Deep-depletion relaxation of a GaN insulated-gate capacitor

THE QUESTION

Student: A gate on n-type GaN is stepped to a strongly negative voltage and held there in the dark. The voltage no longer changes. Why should the depletion width W change?

Lecturer: The gate voltage fixes one combination of two charges: ionised donors in the depleted layer and holes at the interface. As thermal generation supplies holes, fewer donors have to be exposed, and W shrinks. The law we'll derive is

dW/dt = −(n_i/(N_D τ_g)) (W − W_f)/(1 + C_d W/ε_s).   (1)

Here n_i is the intrinsic density, N_D the donor density, τ_g the generation lifetime, ε_s the permittivity of GaN, C_d the gate dielectric's capacitance per area, and W_f the final width.

Student: Before I accept that, I want the conventions.

Lecturer: Depth x runs from the dielectric interface at x = 0 into the GaN. The elementary charge is q > 0. I write U = V_FB − V_G for the depleting drive, where V_G is the gate voltage and V_FB the flat-band voltage. Fixed interface and polarisation charges are constant and are contained in V_FB. The holes form a thin sheet at x = 0 with p holes per area. Donors between 0 and W are ionised and bare, and the GaN beyond W is neutral. No current crosses the dielectric, and no interface state exchanges charge.

Student: And generation?

Lecturer: That is a premise shared by both derivations. Each unit volume of an active zone produces n_i/τ_g electron-hole pairs per time, and the active zone has the width W − W_f. So

dp/dt = n_i (W − W_f)/τ_g for W ≥ W_f.   (2)

Student: Why not use the whole width W?

Lecturer: Then holes would still be produced at the final width, and that width would not be final. Equation (2) makes net generation vanish there. Its linear form is a model premise, which neither derivation proves. For W < W_f the model sets net generation to zero.

FIRST DERIVATION: DIFFERENTIATE THE VOLTAGE BALANCE

Student: Start from something I can check.

Lecturer: Gauss's law in the depleted layer gives a field of magnitude q N_D (W − x)/ε_s, directed towards the gate. It vanishes at x = W. Integrating it from 0 to W gives the band bending

ψ = q N_D W²/(2ε_s).   (3)

The hole sheet has no thickness in this model, so it adds nothing to ψ. It does add to the charge that the gate must balance. Measured from flat band, the semiconductor charge per area is q(N_D W + p), and the voltage across the dielectric is this charge divided by C_d. Hence

U = q(N_D W + p)/C_d + q N_D W²/(2ε_s).   (4)

Student: Now U is constant, so its derivative is zero.

Lecturer: Yes. Differentiate each term:

0 = (q/C_d)(N_D dW/dt + dp/dt) + (q N_D W/ε_s) dW/dt.

Multiply by C_d/q and collect the terms in dW/dt:

dp/dt = −N_D (1 + C_d W/ε_s) dW/dt.   (5)

Insert (2) on the left and solve for dW/dt. That is equation (1).

Student: I would have guessed that each new hole replaces one donor charge. Then the factor in brackets would be missing.

Lecturer: That guess keeps the total semiconductor charge constant, but the constant quantity is U. When W shrinks, the band bending falls. The dielectric must take over the lost voltage, so the total charge rises. One new hole therefore removes fewer than one donor charge, namely 1/(1 + C_d W/ε_s) of one.

SECOND DERIVATION: FOLLOW ONE PACKET OF PAIRS

Student: I'd like a route that doesn't differentiate equation (4).

Lecturer: Then we follow a small packet of δp pairs per area and count the electrons that pass through the external wire. We need neither the band bending nor the voltage balance.

The gate and the neutral GaN are held at fixed potentials. The dielectrics are linear, so the field added by a small charge can be calculated separately, with zero added voltage between the two ends. Put a charge σ per area at depth x. Let D₁ be the added displacement between gate and sheet, and D₂ the added displacement between sheet and depletion edge, both counted positive along +x. Gauss's law and the zero added voltage give

D₂ − D₁ = σ,
D₁ (1/C_d + x/ε_s) + D₂ (W − x)/ε_s = 0.

Substitute D₂ = D₁ + σ in the second line:

D₁ = −σ [(W − x)/ε_s]/(1/C_d + W/ε_s).   (6)

The charge added to the gate per area equals D₁.

Student: The pair is neutral when it is created. So at first the gate notices nothing.

Lecturer: Correct: the contributions of hole and electron cancel in (6) at the same x. Then the field separates them. Holes go to x = 0 and electrons to x = W. At x = W equation (6) gives zero, so the electrons' contribution disappears. The holes at x = 0 leave the gate with the added charge −q s δp, where

s = (W/ε_s)/(1/C_d + W/ε_s) = (C_d W/ε_s)/(1 + C_d W/ε_s).   (7)

Student: So the depth at which the pair was created drops out?

Lecturer: It does, because the initial contribution was zero at every depth and the final positions are the same for every pair.

Now count electrons. The neutral GaN receives δp electrons per area from the depleted layer. The gate becomes more negative by q s δp, so s δp electrons leave the neutral GaN through its contact and travel through the wire to the gate. The neutral GaN keeps

(1 − s) δp = δp/(1 + C_d W/ε_s).

These electrons neutralise donors at the depletion edge, which moves towards the interface:

N_D δW = −δp/(1 + C_d W/ε_s).   (8)

Student: You treated the edge as a fixed electrode, and then you moved it.

Lecturer: The original field is zero at the edge. Filling a slab of thickness |δW| there, instead of placing its charge on a surface, changes the potential by q N_D (δW)²/(2ε_s). This is second order in δW and drops out when we divide by δt and let δt go to zero. With δp = n_i (W − W_f) δt/τ_g from (2), equation (8) becomes equation (1).

WHAT EACH ROUTE ASSUMES

Student: Both routes use equation (2). How independent are they?

Lecturer: They are independent in the step that links δW to δp. The generation law is common to both. So are the one-dimensional geometry, the sharp depletion edge, the thin hole sheet, the absence of leakage and trapping, and electrons that adjust quickly compared with W.

The first route also assumes a donor density that is uniform from the interface to the edge, since (3) integrates over that whole depth. It needs the complete static voltage balance at each instant, with U held constant.

The second route assumes linear dielectrics, fixed end potentials, a small packet, and carriers that reach their final positions before W changes appreciably. It uses the donor density at the edge and the vanishing field there. It doesn't need the donor profile deeper inside the depleted layer. It gives changes of W, so the starting width must come from elsewhere, for instance from (4).

HOW LONG THE RELAXATION TAKES

Student: Then the time constant is N_D τ_g/n_i, and we're finished.

Lecturer: Call that time t₀. It sets the scale, but the bracket in (1) multiplies it. Close to W_f we may replace W by W_f in the bracket, and the excess W − W_f decays exponentially with the time constant

θ = t₀ (1 + C_d W_f/ε_s), where t₀ = N_D τ_g/n_i.   (9)

For the whole relaxation, separate the variables in (1). With W₀ the width just after the step,

t = t₀ [ (C_d/ε_s)(W₀ − W) + (1 + C_d W_f/ε_s) ln((W₀ − W_f)/(W − W_f)) ].   (10)

To check it, differentiate with respect to W. The bracket gives −C_d/ε_s − (1 + C_d W_f/ε_s)/(W − W_f), which equals −(1 + C_d W/ε_s)/(W − W_f), as (1) requires.

Student: And W₀?

Lecturer: Set p = 0 in (4) and take the positive root:

W₀ = −ε_s/C_d + √[(ε_s/C_d)² + 2ε_s U/(q N_D)].   (11)

For W_f I use the convention that the hole density at the interface has reached N_D. Boltzmann statistics then give the final band bending ψ_f = (2k_B T/q) ln(N_D/n_i), and (3) gives W_f = √[2ε_s ψ_f/(q N_D)]. This width does not depend on U.

NUMBERS AT HIGH TEMPERATURE

Student: Give me a case: GaN on sapphire at 700 K, with a generation lifetime of 0.1 ns.

Lecturer: The GaN layer is 5000 nm thick, its c axis is normal to the surface, and its contact lies beside the gate, so no current has to cross the sapphire. We specify N_D = 10¹⁶ cm⁻³ and a drive of 10 V. The gate dielectric is a model layer 50 nm thick with an assumed relative permittivity of 9. For GaN the compiled static relative permittivity along c is 10.4 at 300 K (Ioffe Institute), and the model assumes the same value at 700 K.

For n_i we use parabolic bands and non-degenerate statistics:

n_i = √(N_c N_v) exp(−E_g/(2k_B T)), N_c,v = 2 (m_c,v k_B T/(2πħ²))^(3/2).

The assumed density-of-states masses are 0.2 and 1.5 free-electron masses for electrons and holes. The assumed gap at 700 K is 3.2 eV. This gives n_i = 1.10 × 10⁸ cm⁻³. The other results of the model are:

W₀ = 1020 nm
W_f = 504 nm
t₀ = 0.00912 s
θ = 0.0887 s

The starting width is smaller than the layer thickness, so neutral GaN remains below the depleted layer. By (10), the excess width falls to 0.01 of its starting value after 0.489 s.

The depletion width W is plotted against the time t after the step, at 700 K with U held at 10 V, N_D = 10¹⁶ cm⁻³ and τ_g = 0.1 ns. The full relaxation from (10) lies above the exponential with time constant θ, because the bracket in (1) is larger while W is still wide. An exponential with t₀ alone would reach W_f far too early.

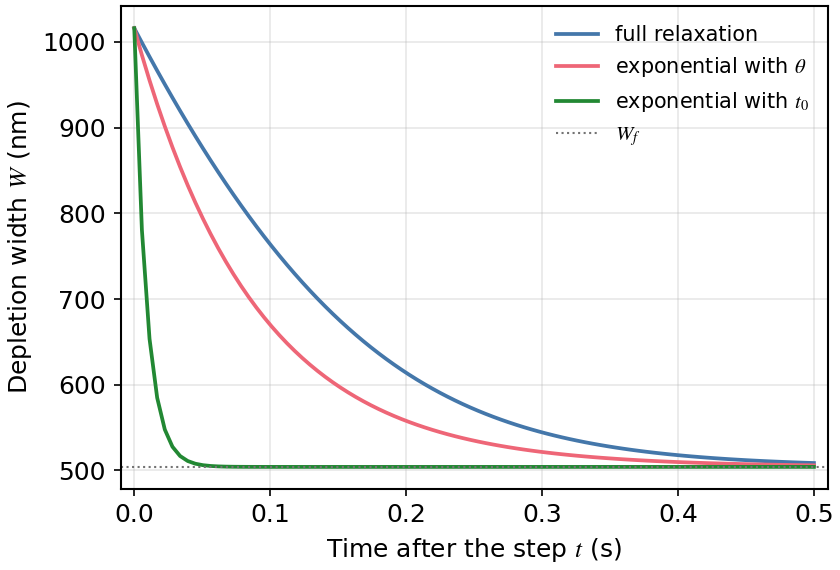

Student: That is for a step. I sweep the gate, from flat band to 10 V of drive in 100 s.

Lecturer: Then U rises at a constant rate r = 0.100 V/s. Differentiate (4) with dU/dt = r and use (2):

N_D (1 + C_d W/ε_s) dW/dt = C_d r/q − n_i (W − W_f)/τ_g.   (12)

The right side vanishes at the width W* = W_f + C_d r τ_g/(q n_i). It is positive below W* and negative above. After W has passed W_f from below, it therefore stays between W_f and W*. Here W* − W_f is 0.907 nm, less than one hundredth of W_f.

Student: Does an inversion layer form during the sweep, then?

Lecturer: Yes. At the end of the sweep, W is at most W*, and (4) then gives at least 7.23 × 10¹² holes per cm². That is more than nine tenths of the final value 7.24 × 10¹² cm⁻². At this temperature the model capacitor doesn't remain in deep depletion during the sweep.

THE SAME SWEEP AT ROOM TEMPERATURE

Student: Then why would anyone say that such a capacitor stays in deep depletion?

Lecturer: Cool it to 300 K and keep it dark. The compiled gap is 3.44 eV at this temperature (Wing 2021). We keep the assumed masses, and we assume the same lifetime. The model now gives n_i = 1.30 × 10⁻¹⁰ cm⁻³ and t₀ = 7.71 × 10¹⁵ s.

Student: A long time constant alone doesn't tell me how many holes I get during the sweep.

Lecturer: We can bound that number. Since p ≥ 0, equation (4) keeps W at or below the deep-depletion width for the momentary drive. During the sweep that width does not exceed W₀. The active zone is no wider than W, so

p(t_s) ≤ n_i W₀ t_s/τ_g,   (13)

where t_s is the sweep duration. The bound is 0.0132 holes per cm². The final inversion layer at the same drive would hold 6.29 × 10¹² cm⁻².

Student: What does that mean for an actual gate area?

Lecturer: Take a gate of 0.001 cm². Bulk generation supplies at most 1.32 × 10⁻⁵ holes on average during the whole sweep, which is less than one. Within the premises of this model, no inversion layer forms during this sweep at room temperature.

Student: So the same model applies in both cases, and the temperature decides whether generation keeps up with the sweep.

Lecturer: Yes, through n_i. At 700 K, θ is shorter than the sweep, and W stays close to W_f once it has reached it. At 300 K, t₀ exceeds the sweep duration, and θ is longer still because its bracket is greater than one. The width then follows (11) with the momentary drive, and the capacitor remains in deep depletion during the sweep.